Drift-thickness penalty: the assumption of a fixed critical field

Where the assumption enters

Take a one-dimensional n-type layer with thickness W, uniform fully ionised donor density N, permittivity ε and constant mobility μ. With q the elementary charge, its specific on-resistance is R = W/(qμN). When blocking, the layer is fully depleted and takes the whole voltage V. The field falls linearly from its peak E with slope qN/ε, so

V = EW − qNW²/(2ε),   (1)

provided the far-end field E − qNW/ε is not negative.

The assumption is that breakdown occurs at E = Ec whatever the doping. Solving (1) for N then gives R = W³/[2εμ(EcW − V)]. Its minimum, Rmin = 27V²/(8εμEc³), lies at W₀ = (3/2)(V/Ec) and N₀ = 4εEc²/(9qV). With w = W/W₀ and ν = N/N₀, equation (1) and the resistance become

3wE/Ec − w²ν = 2,   R/Rmin = w/ν.   (2)

Setting E = Ec gives the fixed-field values, marked f:

νf = (3w − 2)/w²,   Rf/Rmin = w³/(3w − 2).

Positive doping requires w > 2/3, and the far-end condition requires w ≤ 4/3. To leading order about w = 1, the penalty Rf/Rmin − 1 is 3(w − 1)².

The first correction

Let the breakdown field instead follow the model law E = Ec·ν^δ, with an assumed exponent 0 < δ < 1/2. The point w = 1, ν = 1 still satisfies (2), and we keep W₀, N₀ and Rmin as reference scales. Equation (2) becomes

ν/νf = 1 + κ(ν^δ − 1),   κ = 3w/(3w − 2).   (3)

Take the logarithm and expand to first order in ln(E/Ec) = δ ln ν. This gives ln ν ≈ ln νf + κδ ln ν. Since R/Rf = νf/ν at equal thickness,

ln(R/Rf) ≈ −[κδ/(1 − κδ)] ln νf,   (4)

under the premises κδ < 1 and κδ|ln ν| ≪ 1 − κδ.

For w < 1 we have νf < 1, so the correction raises R. The thinner layer needs less doping, which lowers the breakdown field, which requires still less doping. The factor 1/(1 − κδ) sums this feedback.

Size for a 650 V silicon layer

Take V = 650 V, w = 0.9 and a relative permittivity of 11.7 (compiled value, Ioffe Institute). We assume Ec = 250 kV/cm and δ = 0.125, so the results belong to this model. Then W₀ = 39 μm, N₀ = 2.76 × 10¹⁴ cm⁻³ and κδ = 0.482. The ratio R/Rmin is:

• with a fixed field: 1.041
• with the first correction (4): 1.193
• from the larger, lower-resistance root of (3), found numerically: 1.212

The first correction raises R by 14.6%, more than the fixed-field penalty of 4.1% itself. The numerical root raises R by 16.4%, although its breakdown field is just 3.7% below Ec.

The optimum moves too

At the minimum of w/ν, d ln ν/d ln w = 1. Differentiating (2) with E = Ec·ν^δ then gives wν^(1−δ) = 1 + δ. Substituting back yields

ν* = [(1 + δ)(1 − δ/2)]^(1/(1−2δ)),   w* = (ν*)^(−δ)/(1 − δ/2).

Here w* = 1.057 and R/Rmin = 0.985. Our layer therefore has 0.851 of the new optimum thickness and lies 23.1% above the new minimum. A layer with 0.9 of the new optimum thickness lies 6.8% above it, so most of the added penalty comes from the displaced optimum.

The shift of the optimum from w = 1 to w* = 1.057 shows when R/Rmin is plotted against w, for the fixed field and for the model law with δ = 0.125. All three curves cross at w = 1: the doping-dependent breakdown field lowers the resistance of thicker layers and steeply raises that of thinner ones, such as ours at w = 0.9. The first correction (4) follows the numerical root of (3) closely, except at the thin end, where it falls short.

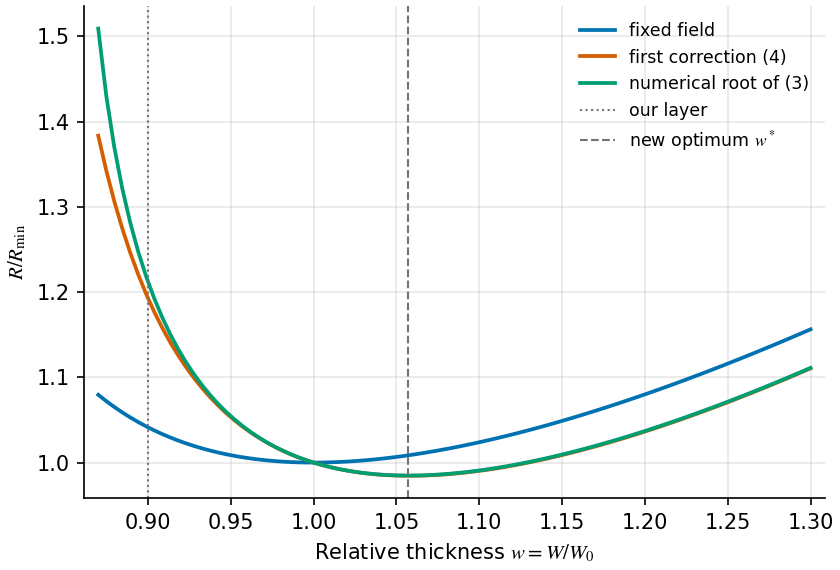

